\section*{The Su--Schrieffer--Heeger chain: winding number, end states and their splitting}

\subsection*{Model and results}

An electron moves on a chain of cells of length $a$, each holding one site of sublattice A and one of sublattice B. The site orbitals are orthonormal and have zero on-site energy. A real hopping energy $v$ joins the two sites of a cell, and a real hopping energy $w\neq0$ joins the B site of cell $n$ to the A site of cell $n+1$. Interactions are left out, and states are counted per spin direction. The amplitudes $A_n$, $B_n$ of a state of energy $E$ obey
\begin{equation}\label{eq:chain}
E A_n = vB_n + wB_{n-1},\qquad E B_n = vA_n + wA_{n+1},
\end{equation}
whose right sides define the Hamiltonian $H$. The half-infinite chain has $n\ge1$ and $B_0=0$. The chain of $N$ whole cells has $1\le n\le N$ and $B_0=A_{N+1}=0$. We write $\rho=|v/w|$.

\textbf{Winding number.} Let $k$ be the wave number multiplied by $a$. The number of counterclockwise turns of $h(k)=v+we^{ik}$ about the origin is
\begin{equation}\label{eq:winding}
\nu=\frac{1}{2\pi i}\int_{-\pi}^{\pi}\frac{h'(k)}{h(k)}\,dk=
\begin{cases}1,& |w|>|v|,\\ 0,& |w|<|v|.\end{cases}
\end{equation}
At $|w|=|v|$ the gap closes and $\nu$ is undefined.

\textbf{End state.} For $\nu=1$ the half-infinite chain has one state of zero energy. It lies on sublattice A, and its amplitudes and their decay length $\xi$ are
\begin{equation}\label{eq:end}
A_n=\sqrt{1-\rho^2}\left(-\frac{v}{w}\right)^{n-1},\qquad B_n=0,\qquad \xi=\frac{a}{\ln|w/v|}.
\end{equation}

\textbf{Splitting.} For fixed $0<\rho<1$ and $N\to\infty$, the chain of $N$ cells has two levels $E=\pm\varepsilon$ in the gap, with
\begin{equation}\label{eq:split}
\varepsilon=|w|\left|\frac{v}{w}\right|^{N}\left(1-\frac{v^2}{w^2}\right)\left[1+O\!\left(N\rho^{2N}\right)\right].
\end{equation}

Problems 1 to 4 prove these statements. Problems 5 and 6 apply them to a model of the zigzag edge of graphene.

\subsection*{Problem 1. Bands and winding number}

Find the bands and the gap of the infinite chain, and prove Eq.~\eqref{eq:winding}.

\textbf{Solution.} The Bloch wave $A_n=Ae^{ikn}$, $B_n=Be^{ikn}$ turns Eq.~\eqref{eq:chain} into
\begin{equation}
E\begin{pmatrix}A\\B\end{pmatrix}=
\begin{pmatrix}0&h^*(k)\\h(k)&0\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}.
\end{equation}
The two bands are therefore
\begin{equation}
E_\pm(k)=\pm|h(k)|=\pm\sqrt{v^2+w^2+2vw\cos k}.
\end{equation}
The minimum of $|h|$ is $\bigl||w|-|v|\bigr|$, so the gap consists of the energies with $E^2<(|w|-|v|)^2$.

With $z=e^{ik}$ the integral for $\nu$ runs counterclockwise round the unit circle:
\begin{equation}
\nu=\frac{1}{2\pi i}\oint_{|z|=1}\frac{dz}{z+v/w}.
\end{equation}
The integrand has one pole, at $z_0=-v/w$, with residue 1. By the residue theorem $\nu=1$ if $|z_0|<1$ and $\nu=0$ if $|z_0|>1$. For $|z_0|=1$ the curve $h(k)$ passes through the origin, the bands touch, and the integral is undefined.

\subsection*{Problem 2. The state at a single end}

Show that for $\rho\neq1$ the half-infinite chain has $\nu$ normalizable states of zero energy, and prove Eq.~\eqref{eq:end}.

\textbf{Solution.} At $E=0$ the two sublattices decouple:
\begin{equation}
vB_n+wB_{n-1}=0,\qquad vA_n+wA_{n+1}=0,\qquad n\ge1.
\end{equation}
For $v\neq0$ the first equation and $B_0=0$ give $B_n=0$ for every $n$. For $v=0$ it reads $wB_{n-1}=0$, with the same result. The second equation gives $A_n=A_1z_0^{\,n-1}$, where $z_0=-v/w$ is the pole found in Problem 1.

The squared norm is a geometric series. It converges if and only if $|z_0|=\rho<1$, which is the condition for $\nu=1$, and then
\begin{equation}
\sum_{n=1}^{\infty}|A_n|^2=\frac{|A_1|^2}{1-\rho^2}.
\end{equation}
Normalization fixes $A_1=\sqrt{1-\rho^2}$ up to a phase. Writing $|A_n|=|A_1|e^{-(n-1)a/\xi}$ gives $e^{-a/\xi}=\rho$, that is, $\xi=a/\ln|w/v|$. The probability $|A_n|^2$ decays over the length $\xi/2$. For $v=0$ the state sits on the first A site, and $\xi=0$.

\subsection*{Problem 3. Levels in the gap of a finite chain}

Let $v\neq0$. Show that a chain of $N$ cells has levels in the gap if and only if $\rho<N/(N+1)$, and that they then form one pair $\pm\varepsilon$ determined by
\begin{equation}\label{eq:finite}
\rho=\frac{\sinh N\kappa}{\sinh (N+1)\kappa},\qquad
\varepsilon=|w|\,\frac{\sinh\kappa}{\sinh (N+1)\kappa},\qquad \kappa>0.
\end{equation}

\textbf{Solution.} Multiplying $A_n$ by $s^n$ and $B_n$ by $s^n\,\mathrm{sgn}\,v$, with $s=\mathrm{sgn}(vw)$, replaces $v$ and $w$ in Eq.~\eqref{eq:chain} by their magnitudes. We may thus take both positive in this solution. Zero is not a level: at $E=0$ the condition $B_0=0$ makes all $B_n$ vanish, and $A_{N+1}=0$ makes all $A_n$ vanish.

For $E\neq0$ we eliminate $A_n=(vB_n+wB_{n-1})/E$. The condition $A_{N+1}=0$ is kept by introducing an auxiliary amplitude $B_{N+1}$ with
\begin{equation}\label{eq:bc}
vB_{N+1}+wB_N=0.
\end{equation}
Then, for $1\le n\le N$,
\begin{equation}
E^2B_n=(v^2+w^2)B_n+vw\,(B_{n+1}+B_{n-1}).
\end{equation}
Every energy in the gap can be written, with one $\kappa>0$, as
\begin{equation}\label{eq:energy}
E^2=v^2+w^2-2vw\cosh\kappa=w^2(1-\rho e^{\kappa})(1-\rho e^{-\kappa}).
\end{equation}
The recurrence becomes $B_{n+1}+B_{n-1}=-2B_n\cosh\kappa$. Its solution with $B_0=0$ is, up to a factor, $B_n=(-1)^n\sinh n\kappa$. Inserting this in Eq.~\eqref{eq:bc} gives the first relation of Eq.~\eqref{eq:finite}.

The logarithmic derivative of $\sinh N\kappa/\sinh(N+1)\kappa$ with respect to $\kappa$ is $N\coth N\kappa-(N+1)\coth(N+1)\kappa$. It is negative because $y\coth y$ increases for $y>0$. The ratio therefore falls monotonically from $N/(N+1)$ at $\kappa\to0$ to zero at $\kappa\to\infty$. There is one root for $\rho<N/(N+1)$ and none otherwise. At the root,
\begin{equation}
1-\rho e^{\pm\kappa}=e^{\mp N\kappa}\,\frac{\sinh\kappa}{\sinh(N+1)\kappa},
\end{equation}
and Eq.~\eqref{eq:energy} yields the second relation of Eq.~\eqref{eq:finite}. The unnormalized amplitudes for $E=\pm\varepsilon$ follow from the first relation of Eq.~\eqref{eq:chain}:
\begin{equation}
A_n=\pm(-1)^n\sinh(N+1-n)\kappa,\qquad B_n=(-1)^n\sinh n\kappa.
\end{equation}
Each state has half its weight on sublattice A, decaying from the left end, and half on sublattice B, decaying from the right end.

\subsection*{Problem 4. The long chain}

Derive Eq.~\eqref{eq:split}, and show that its leading term is the magnitude of the matrix element of $H$ between the states of the two ends.

\textbf{Solution.} For fixed $0<\rho<1$ the condition $\rho<N/(N+1)$ holds once $N$ is large enough. With $\lambda=e^{-\kappa}$, Eq.~\eqref{eq:finite} becomes
\begin{equation}\label{eq:lambda}
1-\frac{\rho}{\lambda}=\frac{\lambda^{2N}}{1+\lambda^2+\dots+\lambda^{2N}},\qquad
\varepsilon=|w|\,\frac{\lambda^N(1-\lambda^2)}{1-\lambda^{2N+2}}.
\end{equation}
The value of $\rho$ given by the first relation grows with $N$ at fixed $\lambda$, and by Problem 3 it grows with $\lambda$ at fixed $N$. At fixed $\rho$ the root $\lambda$ therefore falls as $N$ grows. It stays below a constant smaller than one, so $N\lambda^{2N}\to0$.

The first relation also gives $1-\lambda^{2N}<\rho/\lambda<1$, whence $(\rho/\lambda)^N=1+O(N\lambda^{2N})\to1$. Thus $\lambda^{2N}$ may be replaced by $\rho^{2N}$ in the error terms, and
\begin{equation}
\lambda^N=\rho^N\left[1+O(N\rho^{2N})\right],\qquad
\frac{1-\lambda^2}{1-\lambda^{2N+2}}=(1-\rho^2)\left[1+O(\rho^{2N})\right].
\end{equation}
The product of these two factors and $|w|$ is Eq.~\eqref{eq:split}.

Now let $|L\rangle$ be the state of Eq.~\eqref{eq:end} cut off after cell $N$, with amplitudes $L_n$ on sublattice A. Let $|R\rangle$ be its mirror image, with amplitudes $R_n=L_{N+1-n}$ on sublattice B. The vector $H|L\rangle$ lies on sublattice B. Its components are $vL_n+wL_{n+1}=0$ for $n<N$ and $vL_N$ for $n=N$. Hence
\begin{equation}
\langle R|H|L\rangle=R_N\,vL_N=v\,(1-\rho^2)\left(-\frac{v}{w}\right)^{N-1},
\end{equation}
whose magnitude is $|w|\rho^N(1-\rho^2)$. To leading order the splitting of the pair is $2\varepsilon\simeq2|w|(1-\rho^2)e^{-Na/\xi}$.

\subsection*{Problem 5. The zigzag edge}

Model a graphene sheet as a honeycomb lattice of period $d$, with one orbital per site, zero on-site energy and an assumed hopping energy $-t$ between nearest neighbours, where $t>0$. Cut it along a zigzag row, leaving the hopping unchanged at the edge. Show that each wave number along the edge defines a chain of the form \eqref{eq:chain}. Find the edge states of zero energy, their number per unit length and their mean weight on the outermost sites.

\textbf{Solution.} Number the zigzag rows $n=1,2,\dots$ from the edge, and let $x$ run along them. In each row A and B sites alternate at steps of $d/2$ in $x$. Each A site is bonded to the two adjacent B sites of its row. Each B site is also bonded to the A site of row $n+1$ that has the same $x$. The outermost sites are the A sites of row 1. The bond length is $d/\sqrt3$ and a row is $d/(2\sqrt3)$ high, so the rows repeat at the distance $a=\sqrt3\,d/2$.

Give the sites the amplitudes $A_ne^{iqx/d}$ and $B_ne^{iqx/d}$, where $0\le q<2\pi$ is the wave number along the edge multiplied by $d$. The two bonds within a row contribute $-t(e^{iq/2}+e^{-iq/2})$, and the bond between rows contributes $-t$. This is Eq.~\eqref{eq:chain} with
\begin{equation}\label{eq:map}
v=-2t\cos\frac q2,\qquad w=-t,\qquad \frac vw=2\cos\frac q2.
\end{equation}
By Eq.~\eqref{eq:winding}, $\nu=1$ where $|2\cos(q/2)|<1$, that is, for
\begin{equation}\label{eq:window}
\frac{2\pi}{3}<q<\frac{4\pi}{3}.
\end{equation}
The gap closes at the two ends of this interval, and $\nu=0$ beyond them. For each $q$ inside, Eq.~\eqref{eq:end} gives one state of zero energy on sublattice A:
\begin{equation}\label{eq:edge}
A_n=\sqrt{1-4\cos^2\frac q2}\,\left(-2\cos\frac q2\right)^{n-1},\qquad
\xi(q)=-\frac{\sqrt3\,d}{2\ln|2\cos(q/2)|}.
\end{equation}
These states form a flat band. At $q=\pi$ the state is confined to the outermost sites, and $\xi$ diverges at both ends of the interval.

A periodic edge of length $Md$ has $M$ allowed values of $q$, equally spaced. The interval \eqref{eq:window} holds one third of them as $M\to\infty$, which makes $1/(3d)$ edge states per unit length. Their mean weight on the outermost sites is
\begin{equation}
P=\frac{3}{2\pi}\int_{2\pi/3}^{4\pi/3}\left(1-4\cos^2\frac q2\right)dq=\frac{3\sqrt3}{\pi}-1,
\end{equation}
or 65.4 percent.

\subsection*{Problem 6. The zigzag ribbon}

A ribbon of the same lattice consists of $N$ zigzag rows. Find the range of $q$ in which it has levels inside the gap belonging to that $q$, and find their energies. Evaluate the results for 10 rows, with the assumed model values of 3 eV for $t$ and 0.25 nm for $d$.

\textbf{Solution.} The outermost sites are A sites on one side and B sites on the other, so $B_0=A_{N+1}=0$ and Problem 3 applies for $q\neq\pi$. At $q=\pi$ the hopping $v$ vanishes, and the outermost sites of the two sides carry two states of zero energy. Since $\rho=2\sin(|q-\pi|/2)$, the condition $\rho<N/(N+1)$ becomes
\begin{equation}
|q-\pi|<2\arcsin\frac{N}{2(N+1)}.
\end{equation}
This range covers the fraction $f_N=(2/\pi)\arcsin[N/(2N+2)]$ of the zone, which tends to $1/3$ as $N\to\infty$. Within it the energies follow from Eq.~\eqref{eq:finite} with $|w|=t$. For fixed $q$ in the interval \eqref{eq:window} and large $N$, Eqs.~\eqref{eq:split} and \eqref{eq:map} give
\begin{equation}\label{eq:ribbon}
E_\pm(q)=\pm\varepsilon\simeq\pm t\left|2\cos\frac q2\right|^{N}\left(1-4\cos^2\frac q2\right).
\end{equation}
For fixed $N$ and $q\to\pi$, Eq.~\eqref{eq:lambda} gives $\lambda/\rho\to1$ and hence $\varepsilon\simeq t\,|q-\pi|^N$. The two edge bands thus meet at $q=\pi$ with a power equal to the number of rows.

With the assumed values the row spacing is 0.217 nm, and a single edge carries 1.33 states per nanometre. For 10 rows the fraction $f_N$ is 0.300. The table lists $\rho$, the decay length of Eq.~\eqref{eq:edge} and the energy $\varepsilon$ for four wave numbers within this range. The same values hold at $2\pi-q$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$q$ & $\rho$ & $\xi$ (nm) & $\varepsilon$ from Eq.~\eqref{eq:finite} (meV) & $\varepsilon$ from Eq.~\eqref{eq:ribbon} (meV)\\
\hline
$3\pi/4$ & 0.765 & 0.810 & 87.23 & 85.71\\
$4\pi/5$ & 0.618 & 0.450 & 15.08 & 15.07\\
$5\pi/6$ & 0.518 & 0.329 & 3.033 & 3.033\\
$7\pi/8$ & 0.390 & 0.230 & 0.2080 & 0.2080\\
\hline
\end{tabular}
\end{center}

At $q=3\pi/4$ the long-chain form \eqref{eq:ribbon} lies 1.7 percent below the finite-chain value, and the relative difference is smaller at the other three wave numbers. From $q=3\pi/4$ to $q=7\pi/8$ the decay length shrinks from 0.810 nm to 0.230 nm, and the splitting $2\varepsilon$ of the model ribbon falls from 174 meV to 0.416 meV.

The energy $\varepsilon$ from Eq.~\eqref{eq:finite} is plotted against $q$ on a logarithmic scale for 10 rows and $t=3$ eV, together with the long-chain form \eqref{eq:ribbon} and the edge of the gap, $t(1-\rho)$. The level enters the gap at $q=0.700\,\pi$ and falls by orders of magnitude as $q$ moves toward $\pi$. The long-chain form lies too low near the entry point, where the states of the two edges reach far into the ribbon, and merges with the finite-chain curve as their decay length shrinks.

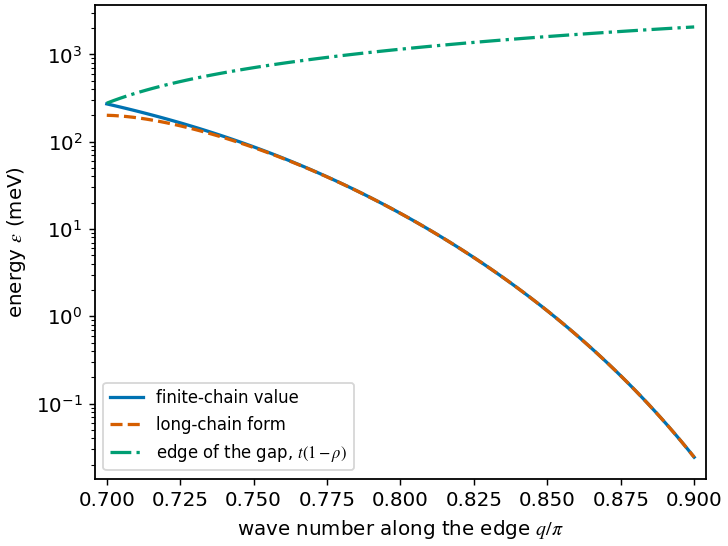

